# Mean free path from the complex wavevector

**Problem.** An electron of fixed real energy $E$ travels through a homogeneous medium with self-energy $\Sigma$. Find its mean free path $\lambda$ from the complex wavevector that solves the Dyson equation. Show that the quasiparticle weight $Z$ cancels in the product of velocity and lifetime, and that this product equals $\lambda$. Derive the damping of the extended X-ray absorption fine structure (EXAFS), and evaluate it for a model of copper.

## 1. Premises and conventions

The electron mass is $m$, and the free dispersion is $\varepsilon_q=\hbar^2q^2/2m$. Energies are counted from $\varepsilon_0=0$. A stationary wave varies in time as $e^{-iEt/\hbar}$. The Green's function and the self-energy are the retarded ones. For real arguments we write $\Sigma=\Sigma_1+i\Sigma_2$ with real $\Sigma_1$ and $\Sigma_2$. The letter $q$ denotes a general wavenumber, $k$ the real wavenumber of the quasiparticle, and $K$ the complex root.

**P1. Medium.** The medium is homogeneous, isotropic and unpolarised, so $\Sigma(q,E)$ is a spin-independent scalar and an even function of $q$. The energy $E$ lies above the Fermi level, and $\Sigma_2(q,E)<0$ for real $q$.

**P2. Isolated root.** At this energy, $\Sigma$ continues to a bounded analytic function of $q$ in a strip $0\le \operatorname{Im}q\le\kappa_0$. In the strip the function $E-\varepsilon_q-\Sigma(q,E)$ has a single zero $K$. This zero is simple, and $0<\operatorname{Im}K<\kappa_0$.

**P3. Quasiparticle branch.** The real equation

$$E=\frac{\hbar^2k^2}{2m}+\Sigma_1(k,E) \tag{1}$$

has a solution $k>0$. Near the point $(k,E)$ the self-energy is analytic in both arguments, and at that point $\hbar^2k/m+\partial\Sigma_1/\partial k>0$ and $1-\partial\Sigma_1/\partial E>0$.

**P4. Weak damping.** We replace $\Sigma_2$ by $\eta\Sigma_2$, expand the roots in $\eta$, keep the first order and set $\eta=1$ at the end. The zero $K$ of P2 is the one that grows out of $k$ as $\eta$ rises from 0 to 1. No expansion is made in $\Sigma_1$ or in its slopes.

## 2. The Green's function at fixed energy

**Dyson equation.** In a homogeneous medium $G_0$, $\Sigma$ and $G$ depend on the difference of two positions. A Fourier transform therefore turns the convolutions in $G=G_0+G_0\Sigma G$ into products. With $G_0^{-1}=E-\varepsilon_q+i0$, division by $G_0G$ gives $G^{-1}=G_0^{-1}-\Sigma$, that is,

$$G(q,E)=\frac{1}{D(q,E)},\qquad D(q,E)=E-\frac{\hbar^2q^2}{2m}-\Sigma(q,E). \tag{2}$$

The term $i0$ has been dropped because $\operatorname{Im}D=-\Sigma_2>0$ already keeps $D$ away from zero on the real $q$ axis.

**Transform to real space.** The wave sent out by a steady point source of energy $E$ is

$$G(r,E)=\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot\mathbf r}}{D(q,E)} .$$

By isotropy the angular integral acts on the exponential alone and gives $4\pi\sin(qr)/(qr)$. Since $D$ is even in $q$, the radial integral can be extended over the whole axis, where the part containing $q\cos qr$ is odd and drops out:

$$G(r,E)=\frac{1}{2\pi^2r}\int_0^\infty\frac{q\sin qr}{D(q,E)}\,dq=\frac{1}{4\pi^2 i\,r}\int_{-\infty}^{\infty}\frac{q\,e^{iqr}}{D(q,E)}\,dq . \tag{3}$$

**Shift of the contour.** Move the path up to the line $\operatorname{Im}q=\kappa_0$. Because $\Sigma$ is bounded in the strip,

$$\frac{q}{D}=-\frac{2m}{\hbar^2q}+O(|q|^{-3})$$

at large $|q|$, so the vertical sides at infinity contribute nothing. By P2 the path crosses one pole, located at the solution of

$$E=\frac{\hbar^2K^2}{2m}+\Sigma(K,E),\qquad E\ \text{real}. \tag{4}$$

The residue theorem gives

$$G(r,E)=\frac{K\,e^{iKr}}{2\pi r\,\partial_qD(K,E)}+G_{\rm rest}(r,E),$$

where $G_{\rm rest}$ is the integral along the shifted line. Define a complex mass $M$ by $\partial_qD(K,E)=-\hbar^2K/M$. Then

$$G(r,E)=-\frac{M}{2\pi\hbar^2}\,\frac{e^{iKr}}{r}+G_{\rm rest},\qquad \frac mM=1+\frac{m}{\hbar^2K}\,\partial_q\Sigma(K,E). \tag{5}$$

**Bound on the remainder.** On the shifted line $|e^{iqr}|=e^{-\kappa_0r}$. The term proportional to $1/q$ integrates to zero there: by Jordan's lemma the path may be closed upward, and it does not enclose $q=0$. What remains of $q/D$ is absolutely integrable. Hence

$$|G_{\rm rest}|\le C\,\frac{e^{-\kappa_0r}}{r}$$

with $C$ independent of $r$. Since $\kappa_0>\operatorname{Im}K$, the pole term dominates at large distance.

**Definition of the mean free path.** The probability that the pole term assigns to a spherical shell of thickness $dr$ is

$$4\pi r^2|G|^2\,dr\propto e^{-2r\operatorname{Im}K}\,dr .$$

The factor $r^2$ removes the geometrical spreading, so the exponential is the fraction of the coherent wave that survives to the distance $r$. Write this fraction as $e^{-r/\lambda}$. The distance at which the electron leaves the wave then has the probability density $e^{-r/\lambda}/\lambda$, whose mean is $\lambda$. Thus

$$\lambda=\frac{1}{2\operatorname{Im}K}. \tag{6}$$

With this convention $\lambda$ is the decay length of the intensity. The amplitude decays over the length $\Lambda=1/\operatorname{Im}K=2\lambda$.

## 3. Solving for the complex wavevector

With the parameter of P4, equation (4) reads

$$E-\frac{\hbar^2K^2}{2m}-\Sigma_1(K,E)-i\eta\,\Sigma_2(K,E)=0, \tag{7}$$

where $\Sigma_1$ and $\Sigma_2$ are continued separately from the real axis. At $\eta=0$ it is solved by $K=k$, according to (1). The derivative of the left side with respect to $K$ is nonzero there by P3. The implicit function theorem then gives a unique root $K(\eta)$ near $k$, analytic in $\eta$.

Put $K=k+\delta q$, with $\delta q$ of order $\eta$. The energy is held fixed, so no energy derivative arises. The three terms expand as

$$\frac{\hbar^2K^2}{2m}=\frac{\hbar^2k^2}{2m}+\frac{\hbar^2k}{m}\,\delta q+O(\eta^2),$$

$$\Sigma_1(K,E)=\Sigma_1(k,E)+\frac{\partial\Sigma_1}{\partial k}\,\delta q+O(\eta^2),$$

$$\eta\,\Sigma_2(K,E)=\eta\,\Sigma_2(k,E)+O(\eta^2).$$

The slope of $\Sigma_2$ is absent because it multiplies $\eta\,\delta q$, which is of second order. The terms of order zero cancel by (1), and those of first order leave

$$\left(\frac{\hbar^2k}{m}+\frac{\partial\Sigma_1}{\partial k}\right)\delta q=-i\eta\,\Sigma_2=i\eta\,|\Sigma_2| . \tag{8}$$

From here on, $\Sigma_2$ and all derivatives are taken at $(k,E)$. Write the bracket as $\hbar^2k/m_k$. This defines the **k-mass**, which is positive by P3:

$$\boxed{\ \frac{m}{m_k}=1+\frac{m}{\hbar^2k}\,\frac{\partial\operatorname{Re}\Sigma}{\partial k}\bigg|_E\ } \tag{9}$$

Equation (8) now gives

$$K=k+i\eta\,\frac{m_k|\Sigma_2|}{\hbar^2k}+O(\eta^2). \tag{10}$$

The root lies in the upper half plane, so the outgoing wave in (5) decays. Comparison of (5) with (9) also shows that $M=m_k$ at order zero. Inserting (10) in (6) and setting $\eta=1$ yields

$$\boxed{\ \lambda=\frac{1}{2\operatorname{Im}K}=\frac{\hbar^2k}{2m_k\,|\operatorname{Im}\Sigma(k,E)|}\ } \tag{11}$$

**Order of the correction.** The functions $\Sigma_1$ and $\Sigma_2$ are real on the real axis, so the reflection principle gives $\Sigma_j(q^*,E)=\Sigma_j(q,E)^*$ for $j=1,2$. The complex conjugate of (7) is therefore the same equation for $K^*$, with $\eta$ replaced by $-\eta$. Uniqueness of the root requires

$$K(-\eta)=K(\eta)^* .$$

Hence $\operatorname{Re}K$ is even in $\eta$ and $\operatorname{Im}K$ is odd. The second-order term in (10) shifts the real part, and the next term of the imaginary part is of third order. The relative correction to (11) is thus $O(\eta^2)$.

## 4. Velocity, lifetime and the cancellation of Z

**Lifetime.** Now hold the wavenumber at the real value $k$ and look for a complex energy $z$ with $D(k,z)=0$. Put $z=E+\delta E$ and expand as before:

$$\left(1-\frac{\partial\Sigma_1}{\partial E}\right)\delta E=i\eta\,\Sigma_2 .$$

Define the quasiparticle weight

$$Z=\left(1-\frac{\partial\Sigma_1}{\partial E}\bigg|_k\right)^{-1}, \tag{12}$$

which is the residue $1/\partial_ED$ of the energy pole at order zero. The pole lies at

$$z=E-i\eta Z|\Sigma_2|+O(\eta^2).$$

It contributes to the propagator in time an amplitude proportional to $e^{-izt/\hbar}$. The corresponding probability decays as $e^{-2|\operatorname{Im}z|t/\hbar}$. Writing this as $e^{-t/\tau}$ and setting $\eta=1$ gives

$$\tau=\frac{\hbar}{2|\operatorname{Im}z|}=\frac{\hbar}{2Z|\Sigma_2|}. \tag{13}$$

The conjugation argument of Section 3 applies to $z(\eta)$ as well, so the relative correction to (13) is also $O(\eta^2)$.

**Velocity.** Equation (1) defines the real dispersion $E(k)$. Its total derivative with respect to $k$ is

$$\frac{dE}{dk}=\frac{\hbar^2k}{m}+\frac{\partial\Sigma_1}{\partial k}+\frac{\partial\Sigma_1}{\partial E}\,\frac{dE}{dk}.$$

Collect the terms in $dE/dk$ and use (9) and (12). The group velocity is

$$v=\frac1\hbar\frac{dE}{dk}=Z\,\frac{\hbar k}{m_k}. \tag{14}$$

The effective mass defined by $v=\hbar k/m^*$ is therefore $m^*=m_k/Z$.

**Product.** Multiplying (13) by (14),

$$\boxed{\ v\tau=Z\,\frac{\hbar k}{m_k}\cdot\frac{\hbar}{2Z|\Sigma_2|}=\frac{\hbar^2k}{2m_k|\Sigma_2|}=\lambda\ } \tag{15}$$

The weight $Z$ multiplies the velocity and divides the lifetime, so the distance travelled is free of it.

**Reason for the cancellation.** All three calculations are special cases of one linearised equation, $D=0$ near $(k,E)$:

$$\frac{\delta E}{Z}-\frac{\hbar^2k}{m_k}\,\delta q+i\eta|\Sigma_2|=0 . \tag{16}$$

Setting $\delta q=0$ gives the lifetime, setting $\eta=0$ gives the velocity, and setting $\delta E=0$ gives the mean free path. The weight occurs in (16) as the coefficient of $\delta E$ and nowhere else. A steady source fixes the energy, so this term vanishes.

Two consequences follow. First, if $\Sigma_1$ does not depend on wavenumber, then $m_k=m$ and $\lambda=\hbar^2k/(2m|\Sigma_2|)$, whatever the value of $Z$. Second, the mass in (11) is $m_k$ and not $m^*$. Using $m^*$ there amounts to keeping $Z$ in the velocity while omitting it from the lifetime, and it gives $Z\lambda$ in place of $\lambda$.

## 5. Damping of the fine structure

Three further premises connect $K$ with the absorption spectrum.

**P5. Source.** A photon lifts an electron from a sharp core level, so the photon energy fixes the real energy $E$ of the photoelectron. In the one-electron form of the golden rule, the absorption is proportional to $-\operatorname{Im}\langle s|G_{\rm tot}|s\rangle$. Here $|s\rangle$ is the dipole operator applied to the core orbital, and $G_{\rm tot}$ includes scattering by neighbouring atoms.

**P6. Single scattering.** A neighbour at distance $R$ scatters once, with scattering operator $T$. Between the atoms the electron propagates with the pole term of (5).

**P7. Far field.** The source and the scatterer are confined to regions of size $a$, with $a\ll R$ and $|K|a^2\ll R$.

By P6, $G_{\rm tot}=G+GTG$. Take a point $\mathbf u$ in the source and a point $\mathbf R+\mathbf u'$ in the scatterer. By P7 their distance may be replaced by $R+\hat{\mathbf R}\cdot(\mathbf u'-\mathbf u)$ in the exponent of (5), and by $R$ in its denominator. Each of the two propagators in $GTG$ then separates into $e^{iKR}/R$ and a factor independent of the distance $R$. Integration over the source and the scatterer gives

$$\langle s|GTG|s\rangle=B(E)\,\frac{e^{2iKR}}{R^2},$$

where $B$ collects the distance-independent factors.

The fine structure $\chi$ is the change of the absorption divided by its value without the neighbour. Define a real amplitude $A$ and a phase $\varphi$ by $Ae^{i\varphi}=B/\operatorname{Im}\langle s|G|s\rangle$. Then

$$\chi=\frac{\operatorname{Im}\langle s|GTG|s\rangle}{\operatorname{Im}\langle s|G|s\rangle}=\frac{A}{R^2}\,e^{-2R\operatorname{Im}K}\sin\!\big(2R\operatorname{Re}K+\varphi\big). \tag{17}$$

The real part of $K$ sets the oscillation, and the imaginary part sets the damping. By (6), the damping factor of the path is

$$e^{-2R\operatorname{Im}K}=e^{-R/\lambda}=e^{-2R/\Lambda}. \tag{18}$$

The path has length $2R$, but $\chi$ is an interference term, linear in the returning amplitude. It therefore decays with the amplitude length $\Lambda=2\lambda$.

## 6. Numerical illustration: a model of EXAFS damping in copper

**Model.** Represent the metal by a homogeneous medium with the assumed self-energy

$$\Sigma(q,E)=-\frac{UW}{W+\varepsilon_q}+\frac{g^2}{E-E_0+i\gamma} \tag{19}$$

in the energy range of the photoelectron. The first term is a static, nonlocal attraction. The second describes coupling to a damped excitation and is analytic in the upper half of the energy plane, as a retarded function must be.

The assumed parameters are $U$ = 20 eV, $W$ = 50 eV, $g$ = 30 eV, $E_0$ = 40 eV and $\gamma$ = 20 eV. Two neighbours are placed at the assumed distances $R_1$ = 2.5 Å and $R_2$ = 5 Å, and P5 to P7 are taken to hold. The photoelectron energy is $E$ = 100 eV. All results below belong to this model and are not measured properties of copper.

**Real wavenumber.** With $x=E-E_0$, the imaginary part of (19) has the magnitude

$$|\Sigma_2|=\frac{g^2\gamma}{x^2+\gamma^2}.$$

Define $w_1=E-g^2x/(x^2+\gamma^2)$, which equals 86.5 eV. Equation (1) becomes $\varepsilon_k-UW/(W+\varepsilon_k)=w_1$. This is a quadratic equation in $\varepsilon_k$, with the positive root

$$\varepsilon_k=\tfrac12\left[w_1-W+\sqrt{(w_1+W)^2+4UW}\right].$$

**Slopes.** Since $d\varepsilon_k/dk=\hbar^2k/m$, definitions (9) and (12) give

$$\frac{m}{m_k}=1+\frac{UW}{(W+\varepsilon_k)^2},\qquad \frac1Z=1+\frac{g^2(x^2-\gamma^2)}{(x^2+\gamma^2)^2}.$$

| Quantity | Value |
|---|---|
| Kinetic energy $\varepsilon_k$ | 93.5 eV |
| Wavenumber $k$ | 4.95 Å⁻¹ |
| Damping $-\Sigma_2$ | 4.50 eV |
| Mass ratio $m_k/m$ | 0.954 |
| Weight $Z$ | 0.847 |
| Mass ratio $m^*/m$ | 1.13 |
| Velocity $v$, from (14) | 5.10 × 10⁶ m/s |
| Lifetime $\tau$, from (13) | 8.63 × 10⁻¹⁷ s |
| Product $v\tau$ | 4.40 Å |
| Mean free path $\lambda$, from (11) | 4.40 Å |

Both $m_k$ and $Z$ are positive, as P3 requires.

**Check without expansion.** For this model, equation (4) is a quadratic equation in $y=\hbar^2K^2/2m$. With $w=w_1+i|\Sigma_2|$ its roots are

$$y_\pm=\tfrac12\left[w-W\pm\sqrt{(w+W)^2+4UW}\right],\qquad K_\pm=\frac{\sqrt{2my_\pm}}{\hbar},$$

where the first square root has positive real part and each $K_\pm$ is chosen with positive imaginary part. The propagating root $K_+$ has the real part 4.95 Å⁻¹ and the imaginary part 0.114 Å⁻¹. The other root has $\operatorname{Im}K_-$ = 3.87 Å⁻¹. The pole of (19) in the upper half of the $q$ plane lies between them, at the height $\sqrt{2mW}/\hbar$ = 3.62 Å⁻¹. Any $\kappa_0$ between $\operatorname{Im}K_+$ and this height satisfies P2.

Definition (6) gives $1/(2\operatorname{Im}K_+)$ = 4.3982 Å, against 4.3973 Å from the first-order formula (11). The difference is 0.019 %.

The remainder in (5) can be evaluated too. Partial fractions give

$$G(q,E)=\sum_\pm\frac{c_\pm}{y_\pm-\varepsilon_q},\qquad c_\pm=\pm\frac{W+y_\pm}{y_+-y_-},$$

and the transform (3), applied to each term, gives

$$G(r,E)=-\frac{m}{2\pi\hbar^2r}\left(c_+e^{iK_+r}+c_-e^{iK_-r}\right).$$

The first term is the pole term of (5), with $c_+=M/m$. At $r=R_1$ the modulus of the second term is 4.1 × 10⁻⁶ times that of the first, and the ratio falls with increasing distance.

**Damping.** The mean free path of the model is $\lambda$ = 4.40 Å, and its amplitude length is $\Lambda$ = 8.79 Å. Using $m^*$ in place of $m_k$ in (11) would give the shorter length $Z\lambda$ = 3.73 Å. With the k-mass, equation (18) multiplies the fine structure by $e^{-R_1/\lambda}$ = **0.566** for the neighbour at 2.5 Å and by $e^{-R_2/\lambda}$ = **0.321** for the neighbour at 5 Å.

The step from the complex root (4) to the first-order formula (11) can be tested at other energies too: the figure shows both results for $\lambda$ against $E$, with $U$, $W$, $g$, $E_0$ and $\gamma$ held at their assumed values. The two curves nearly coincide, and they rise with energy as the damping $|\Sigma_2|$ weakens. The length $Z\lambda$, obtained with $m^*$ in place of $m_k$, meets them at $E=E_0+\gamma$ = 60 eV, where $Z=1$, and is too short at the higher energies.

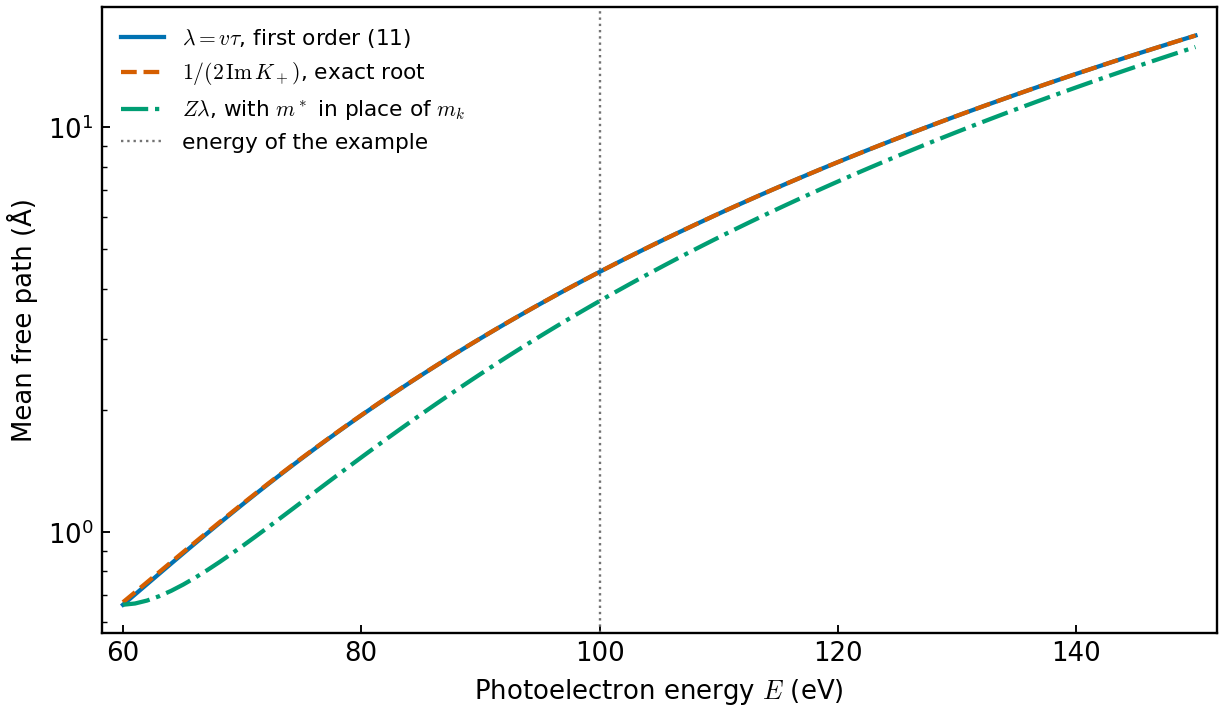

